# Response of a reaction extent to pressure and inert dilution

## 1. Premises and conventions

- One reaction, written $0=\sum_i\nu_i\mathrm{A}_i$. Coefficients $\nu_i$ are negative for reactants and positive for products.
- The gas is an ideal mixture. Index $i$ below runs over the gases with $\nu_i\neq0$, and there is at least one of them. Gases with $\nu=0$ are inert and are counted together as the amount $n_I$.
- Every solid in the reaction is pure and present at equilibrium. Its chemical potential is taken as a function of $T$ alone, so its activity is 1.
- The extent $\xi$ has the unit mol. Starting from amounts $n_i^0$,
$$n_i=n_i^0+\nu_i\xi,\qquad N=\sum_i n_i+n_I .$$
- $N$ counts gas only, the inert gas included. The change in gas moles per mole of extent is
$$\Delta n=\sum_i\nu_i=\frac{\partial N}{\partial\xi}.$$
- $P$ is the total pressure, $P^\circ$ the standard pressure. $T$ is constant throughout.
- All $n_i$ are positive at the equilibrium considered.

Sought: $(\partial\xi/\partial\ln P)_{n_I}$ and $(\partial\xi/\partial n_I)_P$ along the equilibrium states, with the starting amounts of the reacting species held fixed.

## 2. Equilibrium condition

At constant $T$ and $P$, equilibrium is the minimum of the Gibbs energy $G$ with respect to $\xi$. The chemical potential of an ideal-gas component is
$$\mu_j=\mu_j^\circ(T)+RT\ln\frac{n_jP}{NP^\circ}.$$

Differentiate $G=\sum_j n_j\mu_j$, with $j$ over all gases and solids:
$$\frac{\partial G}{\partial\xi}=\sum_j\nu_j\mu_j+\sum_j n_j\frac{\partial\mu_j}{\partial\xi}.$$

The second sum vanishes. Solids give zero because their $\mu_j$ depends on $T$ alone. The gases, inert gas included, give
$$RT\sum_{j\,\text{gas}}n_j\left(\frac{1}{n_j}\frac{\partial n_j}{\partial\xi}-\frac{1}{N}\frac{\partial N}{\partial\xi}\right)=RT\,(\Delta n-\Delta n)=0 .$$

Collect the standard terms of gases and solids in $\Delta_rG^\circ=\sum_j\nu_j\mu_j^\circ$ and set $\ln K=-\Delta_rG^\circ/RT$. Then
$$F\equiv\frac{1}{RT}\frac{\partial G}{\partial\xi}=\sum_i\nu_i\ln\frac{n_i}{N}+\Delta n\,\ln\frac{P}{P^\circ}-\ln K .$$

An interior minimum requires
$$F(\xi,\ln P,n_I)=0. \tag{1}$$

## 3. The three partial derivatives of $F$

**With respect to $\xi$.** Here $\partial n_i/\partial\xi=\nu_i$ and $\partial N/\partial\xi=\Delta n$, so
$$\frac{\partial F}{\partial\xi}=\sum_i\nu_i\left(\frac{\nu_i}{n_i}-\frac{\Delta n}{N}\right)=\sum_i\frac{\nu_i^2}{n_i}-\frac{(\Delta n)^2}{N}\equiv Q. \tag{2}$$

**With respect to $\ln P$.** The pressure enters through one term:
$$\frac{\partial F}{\partial\ln P}=\Delta n .$$

**With respect to $n_I$.** At fixed $\xi$ the $n_i$ do not change, and $N$ grows by one mole per mole of inert gas:
$$\frac{\partial F}{\partial n_I}=-\sum_i\frac{\nu_i}{N}=-\frac{\Delta n}{N}.$$

$K$ depends on $T$ alone and contributes to none of the three.

## 4. Sign of $Q$

Claim:
$$Q=\sum_i n_i\left(\frac{\nu_i}{n_i}-\frac{\Delta n}{N}\right)^2+n_I\left(\frac{\Delta n}{N}\right)^2. \tag{3}$$

Proof. Expanding the squares gives
$$\sum_i\frac{\nu_i^2}{n_i}-\frac{2(\Delta n)^2}{N}+\frac{(\Delta n)^2}{N^2}\Big(\sum_i n_i+n_I\Big).$$
The bracket equals $N$, so the last two terms combine to $-(\Delta n)^2/N$, which is (2).

Hence $Q\ge0$. When is $Q=0$? Every term in (3) must vanish.

- If $\Delta n=0$, the first sum would require all $\nu_i=0$. This contradicts the premise that a gas takes part.
- So $\Delta n\neq0$. The last term then requires $n_I=0$, and the first sum requires $n_i=N\nu_i/\Delta n$ for each reacting gas. Since all $n_i>0$, all $\nu_i$ have the same sign.

Therefore $Q>0$ if at least one of these conditions holds:

1. inert gas is present, $n_I>0$;
2. gases stand on both sides of the reaction.

The excluded case is real. For A(s) = B(s) + C(g) with no other gas, $n_C=N$ and $Q=1/N-1/N=0$. Condition (1) then reads $P=KP^\circ$. It does not contain $\xi$, so the extent has no defined response.

From here on $Q>0$. Since $\partial^2G/\partial\xi^2=RTQ$, the stationary point is a minimum.

## 5. The two responses

$F$ is smooth and $\partial F/\partial\xi=Q\neq0$. By the implicit function theorem, (1) defines $\xi(\ln P,n_I)$ near the equilibrium state, and $dF=0$ along it:
$$Q\,d\xi+\Delta n\,d\ln P-\frac{\Delta n}{N}\,dn_I=0. \tag{4}$$

Set $dn_I=0$, then $d\ln P=0$:
$$\boxed{\left(\frac{\partial\xi}{\partial\ln P}\right)_{n_I}=-\frac{\Delta n}{Q},\qquad \left(\frac{\partial\xi}{\partial n_I}\right)_{P}=\frac{\Delta n}{NQ}} \tag{5}$$

Units: $Q$ is in 1/mol, the first response in mol, the second is a pure number.

Signs, from $Q>0$:

| $\Delta n$ | $P$ raised | inert gas added at constant $P$ |
|---|---|---|
| positive | $\xi$ falls | $\xi$ rises |
| zero | no change | no change |
| negative | $\xi$ rises | $\xi$ falls |

## 6. Consequences

**Pressure and dilution compensate.** By (4), $d\xi=0$ if $d\ln P=dn_I/N$. At fixed $\xi$, $dn_I=dN$, so the path is $d\ln P=d\ln N$, or $P/N$ constant. This holds for finite steps too: at fixed $\xi$, $F$ depends on $P$ and $n_I$ through $P/N$ alone.

**Constant gas volume.** Let the gas volume $V$ be fixed instead of $P$. Then $P=NRT/V$, and
$$F=\sum_i\nu_i\ln\frac{n_iRT}{VP^\circ}-\ln K .$$
$N$ has dropped out, and $n_I$ with it. Inert gas added at constant $T$ and $V$ leaves $\xi$ unchanged. The dilution response in (5) thus belongs to constant pressure.

**Adding a reacting gas.** Let the starting amount $n_k^0$ of a reacting gas grow at constant $P$. At fixed $\xi$ both $n_k$ and $N$ grow, so $\partial F/\partial n_k^0=\nu_k/n_k-\Delta n/N$, and
$$\left(\frac{\partial\xi}{\partial n_k^0}\right)_{P}=\frac{1}{Q}\left(\frac{\Delta n}{N}-\frac{\nu_k}{n_k}\right). \tag{6}$$
The first term is the dilution response. The second is the direct effect of the species, absent for an inert gas.

## 7. Silane decomposition with argon

Reaction: $\mathrm{SiH_4(g)=Si(s)+2\,H_2(g)}$. The model gas contains $\mathrm{SiH_4}$, $\mathrm{H_2}$ and Ar. The start is $n_0$ of silane, no hydrogen, no silicon, and $n_I$ of argon. Then
$$n_{\mathrm{SiH_4}}=n_0-\xi,\quad n_{\mathrm{H_2}}=2\xi,\quad N=n_0+\xi+n_I,\quad \Delta n=2-1=1 .$$

From (2), with $\nu^2/n=4/(2\xi)=2/\xi$ for hydrogen,
$$Q=\frac{1}{n_0-\xi}+\frac{2}{\xi}-\frac{1}{N}. \tag{7}$$

Gases stand on both sides, so $Q>0$ for all $0<\xi<n_0$, and $F$ rises strictly with $\xi$. It tends to $-\infty$ for $\xi\to0$ (no hydrogen) and to $+\infty$ for $\xi\to n_0$ (no silane). Hence there is exactly one equilibrium extent, and it is positive, so solid silicon is present as premised.

By (5), pressure lowers the amount of silicon formed and argon at constant pressure raises it. Extra hydrogen lowers it: in (6) the bracket is $1/N-1/\xi$, negative because $\xi<N$.

**Equation for the unreacted silane.** Exponentiating (1) gives
$$K=\frac{(2\xi)^2}{(n_0-\xi)\,N}\,\frac{P}{P^\circ}.$$
Put $y=(n_0-\xi)/n_0$, $a=n_I/n_0$, $p=P/P^\circ$. Then $\xi=n_0(1-y)$, $N=n_0(2+a-y)$, and
$$4p(1-y)^2=K\,y\,(2+a-y). \tag{8}$$

Sorted by powers of $y$:
$$(4p+K)\,y^2-B\,y+4p=0,\qquad B=8p+K(2+a).$$

The left side is $4p>0$ at $y=0$ and $-K(1+a)<0$ at $y=1$. So one root lies in $(0,1)$, and since the leading coefficient is positive, it is the smaller one. Written with the root in the denominator,
$$y=\frac{8p}{B+\sqrt{B^2-16p\,(4p+K)}}. \tag{9}$$

**Check of (5) on this equation.** Take the logarithm of (8) and differentiate at constant $a$ and $K$:
$$d\ln p=\left(\frac1y+\frac{2}{1-y}-\frac{1}{2+a-y}\right)dy=n_0Q\,dy .$$
With $d\xi=-n_0\,dy$ this gives $\partial\xi/\partial\ln P=-1/Q$, as in (5) for $\Delta n=1$.

**Relative response of the unreacted silane.** Since $dn_{\mathrm{SiH_4}}=-d\xi$,
$$\frac{\partial\ln n_{\mathrm{SiH_4}}}{\partial\ln P}=\frac{1}{n_{\mathrm{SiH_4}}Q},\qquad n_{\mathrm{SiH_4}}Q=1+n_{\mathrm{SiH_4}}\left(\frac2\xi-\frac1N\right). \tag{10}$$
The bracket is positive because $\xi<N$, so the relative response lies between 0 and 1. It tends to 1 as $n_{\mathrm{SiH_4}}\to0$ at fixed $n_0$ and $n_I$.

The reduced pressure $P/(KP^\circ)$ is varied in the plot of the unreacted fraction $y$ from (9), with $n_I/n_0$ held fixed at 0, 9 and 99 on the three curves. On the logarithmic axes the slope is the relative response (10): it is close to 1 at the low-pressure end and falls towards 0 as $y$ approaches 1. At every pressure shown, more argon means less unreacted silane.

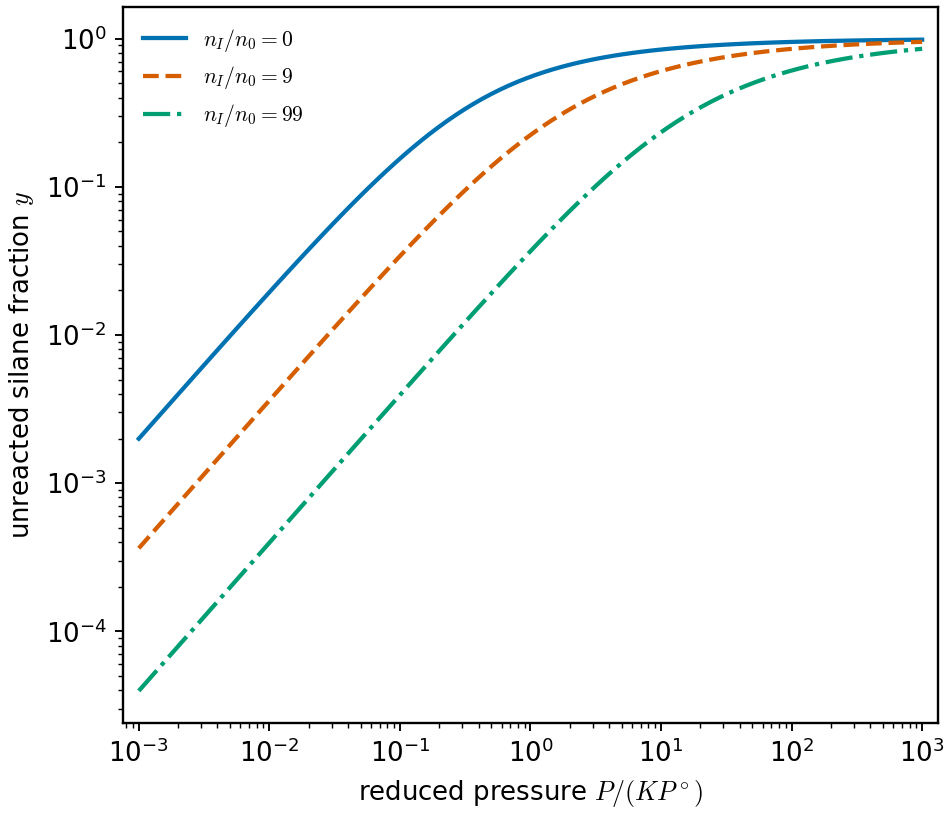

## 8. Numerical illustration

Conditions: $T=$ 900 K, $P=$ 100 kPa, $P^\circ=$ 100 kPa, $n_0=$ 1 mol, $n_I=$ 9 mol of argon. The standard reaction Gibbs energy is an assumed parameter, $\Delta_rG^\circ=$ −100 kJ/mol at this temperature. The numbers below are therefore results of the model.

1. Equilibrium constant: $K=\exp(-\Delta_rG^\circ/RT)=$ 6.36 × 10⁵.
2. Unreacted silane from (9): $n_0y=$ 5.71 × 10⁻⁷ mol. The rest of the silane has formed silicon and hydrogen.
3. Total gas: $N=$ 11.0 mol.
4. From (7): $Q=$ 1.75 × 10⁶ 1/mol.
5. Pressure response: $\partial\xi/\partial\ln P=-1/Q=$ −5.71 × 10⁻⁷ mol.
6. Dilution response: $\partial\xi/\partial n_I=1/(NQ)=$ 5.19 × 10⁻⁸ mol of silicon per mol of argon.

**Small step.** Add 0.1 mol of argon at constant pressure. Response (5) predicts $\Delta\xi=$ 5.19 × 10⁻⁹ mol. Solving (9) again with the new argon amount gives 5.15 × 10⁻⁹ mol.

**Finite steps.** Four states, each solved with (9). The argon step equals the total gas amount $N$ of state A, so that at fixed $\xi$ it doubles $N$. The silane partial pressure is $n_{\mathrm{SiH_4}}P/N$.

| State | $P$ / kPa | $n_I$ / mol | $n_{\mathrm{SiH_4}}$ / mol | $p_{\mathrm{SiH_4}}$ / Pa |
|---|---|---|---|---|
| A: start | 100 | 9 | 5.71 × 10⁻⁷ | 0.00519 |
| B: pressure doubled | 200 | 9 | 1.14 × 10⁻⁶ | 0.0208 |
| C: argon added | 100 | 20.0 | 2.86 × 10⁻⁷ | 0.00130 |
| D: both | 200 | 20.0 | 5.71 × 10⁻⁷ | 0.00519 |

- B against A: the unreacted silane grows by the factor 2.00, in line with the limit 1 of the relative response (10).
- C against A: it changes by the factor 0.500. Argon at constant pressure drives the decomposition further.
- D against A: $P/N$ is the same, so the extent is the same, as section 6 requires.

In this model, at constant temperature and pressure, each small addition of argon $dn_I$ raises the equilibrium amount of silicon by $dn_I/(NQ)$, and a relative pressure rise $d\ln P=dn_I/N$ cancels that gain.